One pair of modes and the Lee–Huang–Yang energy

Conventions. N spinless bosons of mass m fill a periodic box of volume V at zero temperature, with n = N/V. The scattering length a is positive, g = 4πħ²a/m, Δ = gn and ε = ½ħ²k²/m. The claims under comment are, to first order in √(na³):

E/N = (2πħ²an/m) [1 + (128/(15√π)) √(na³)]
μ = gn [1 + (32/(3√π)) √(na³)]
mc² = gn [1 + (16/√π) √(na³)]

1. On "the pair Hamiltonian": why ε + Δ and not ε + 2Δ

Let N′ be the number of atoms outside the condensate. Direct and exchange scattering with the condensate cost 2gnN′. At fixed N the condensate holds N₀ = N − N′ atoms, so its own energy ½gN₀²/V falls by gnN′ to first order in N′. The balance is +gnN′. With terms beyond second order in the operators of k ≠ 0 dropped, each pair of modes k and −k, with operators a₁ and a₂, has

H = (ε + Δ)(a₁†a₁ + a₂†a₂) + Δ(a₁†a₂† + a₁a₂).

This two-mode problem is the smallest model. 

2. On "diagonalise": the ground state is a geometric series

H couples the vacuum to the states |j,j⟩ with j atoms in each mode. Try |ψ⟩ = Σⱼ (−λ)ʲ |j,j⟩ with 0 < λ < 1. The component of H|ψ⟩ = e|ψ⟩ along |j,j⟩ reads

2j(ε + Δ) − jΔ/λ − (j + 1)Δλ = e.

The part without j gives e = −λΔ. The part proportional to j gives ε/Δ = (1 − λ)²/(2λ). To see that this is the lowest state, define

α = (a₁ + λa₂†)/√(1 − λ²), β = (a₂ + λa₁†)/√(1 − λ²).

These are boson operators, both annihilate |ψ⟩, and substitution gives

H = −λΔ + ω(α†α + β†β), ω = √(ε² + 2εΔ) = Δ(1 − λ²)/(2λ).

Since ω > 0, no state lies below −λΔ.

3. The model in numbers

Take ε = Δ/4. Then λ = 1/2, ω = 3Δ/4 and e = −Δ/2. The mean occupation of each mode is λ²/(1 − λ²) = 1/3. If the ladder is cut after |1,1⟩, the lowest eigenvalue is −0.351 Δ instead of −Δ/2; the difference comes from states with two or more excited pairs.

4. On "renormalise the coupling": what is added to each pair

The bare coupling g₀ of a contact interaction with a momentum cutoff is not g. For two atoms at zero energy, the second Born approximation gives

g = g₀ − (g₀²/V) Σ 1/(2ε), hence g₀ = g + (g²/V) Σ 1/(2ε) to second order,

with the sum over all k ≠ 0 below the cutoff. Inserted in ½g₀N²/V, the second term adds Δ²/(4ε) for each k, which is Δ²/(2ε) for each pair. Inside the pair terms g₀ is replaced by g at this order. The renormalised energy of a pair is

e′ = −λΔ + Δ²/(2ε) = Δ λ²(2 − λ)/(1 − λ)².

The bare shift is negative and the renormalised one positive, pair by pair. This settles the sign of the correction before any integral is done. In the model with λ = 1/2, e′ = 3Δ/2.

The addition also cures the divergence. For ε ≫ Δ, −λΔ = −Δ²/(2ε) + Δ³/(2ε²) − …; the first term makes the sum over k grow linearly with the cutoff, and it cancels. The remainder falls as 1/k⁴ and its sum converges, so the cutoff can be removed.

5. On "the integral gives": λ makes it elementary

Set k = κx with κ² = 2Δm/ħ² = 8πan, so that x² = ε/Δ and x = (1 − λ)/√(2λ). In the limit of large V, the sum over pairs is V/(4π²) ∫k²dk, where counting pairs supplies a factor 1/2. The energy per volume beyond gn²/2 is therefore

u = (κ³Δ/4π²) J, J = ∫₀^∞ x² (e′/Δ) dx.

As x runs from 0 to ∞, λ runs from 1 to 0, and

J = (1/(4√2)) ∫₀¹ (2 − λ)(1 + λ) λ^(−1/2) dλ = (1/(4√2)) (4 + 2/3 − 2/5) = 8√2/15.

With κ³ = (8πan)^(3/2) this becomes u = (gn²/2)(128/(15√π)) √(na³), the general statement. The model pair can now be placed in it: pairs with smaller k than the one at λ = 1/2 have λ > 1/2, and they supply a fraction 0.298 of u.

The plot below shows the integrand x²e′/Δ of J and its bare counterpart −λx² against x = k/κ; in these units the curves are the same for every n and a. The bare curve is negative and levels off towards −1/2, which is the linear divergence, while the renormalised curve is positive and falls towards zero. The area under the renormalised curve to the left of the marked model pair is the fraction 0.298 just given.

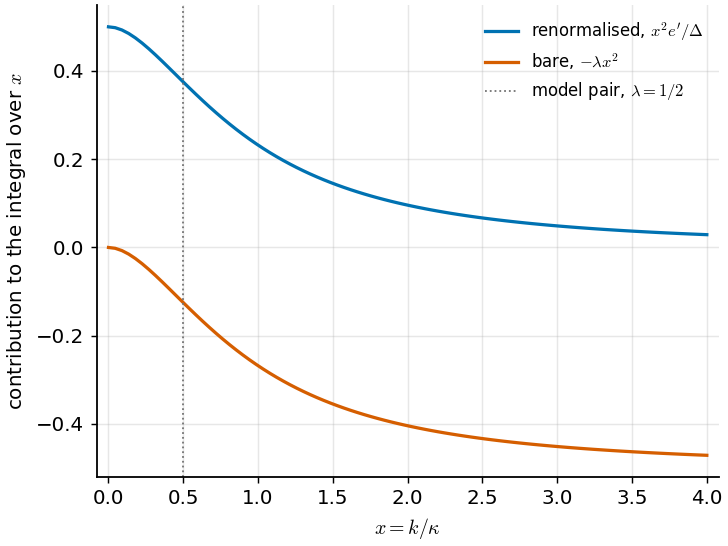

6. On "nearly all atoms are condensed"

The same substitution sums the occupations λ²/(1− λ²):

N′/N = (8/(3√π)) √(na³).

Replacing N₀ by N in the pair terms thus requires √(na³) ≪ 1, the parameter in which the energy is expanded.

7. On "differentiate": three factors that differ

The correction to E/V scales as n^(5/2), while the leading term scales as n². Hence μ = ∂(E/V)/∂n multiplies the relative correction by 5/4, which gives the stated μ. Then mc² = n ∂μ/∂n multiplies it by 3/2, which gives the stated mc². The pressure P = nμ − E/V is

P = (gn²/2) [1 + (64/(5√π)) √(na³)].

The pair frequency ω at small k gives mc² = gn alone. The correction to c enters here through the compressibility of the corrected ground state.

8. On "the contact": derivative and tail

Let n_k be the occupation of the plane wave k, and define the contact density as 𝒞 = lim k⁴n_k for large k. Tan's adiabatic relation for identical bosons, at fixed N and V and with any three-body parameter fixed, is

∂(E/V)/∂a = ħ²𝒞/(8πma²).

In E/V the leading term scales as a and the correction as a^(5/2), so the relative correction is multiplied by 5/2:

𝒞 = 16π²a²n² [1 + (64/(3√π)) √(na³)].

The pair model checks the leading term independently. For large k, λ → Δ/(2ε), so n_k → Δ²/(4ε²) = 16π²a²n²/k⁴. The term in √(na³) comes from the energy derivative; the tail of the quadratic model stops at the leading term.

9. A uniform K-39 gas

Take m = 38.96 amu, n = 10¹³ cm⁻³ and an assumed scattering length a = 10 nm. The results below belong to this model gas.

√(na³) = 0.00316
gn/k_B = 1.56 × 10⁻⁸ K
k of the model pair (κ/2) = 7930 cm⁻¹
E/(N k_B) = 7.94 × 10⁻⁹ K, with relative correction 0.0152
μ/k_B = 1.59 × 10⁻⁸ K, with relative correction 0.0190
c = 1.85 mm/s, with relative correction 0.0285 in mc²
N′/N = 0.00476
𝒞 = 1.64 × 10¹⁶ cm⁻⁴, with relative correction 0.0381

The relative corrections to E, μ, mc² and 𝒞 stand in the ratio 1 : 5/4 : 15/8 : 5/2. At fixed n, the contact therefore responds most strongly of the four to the Lee–Huang–Yang term.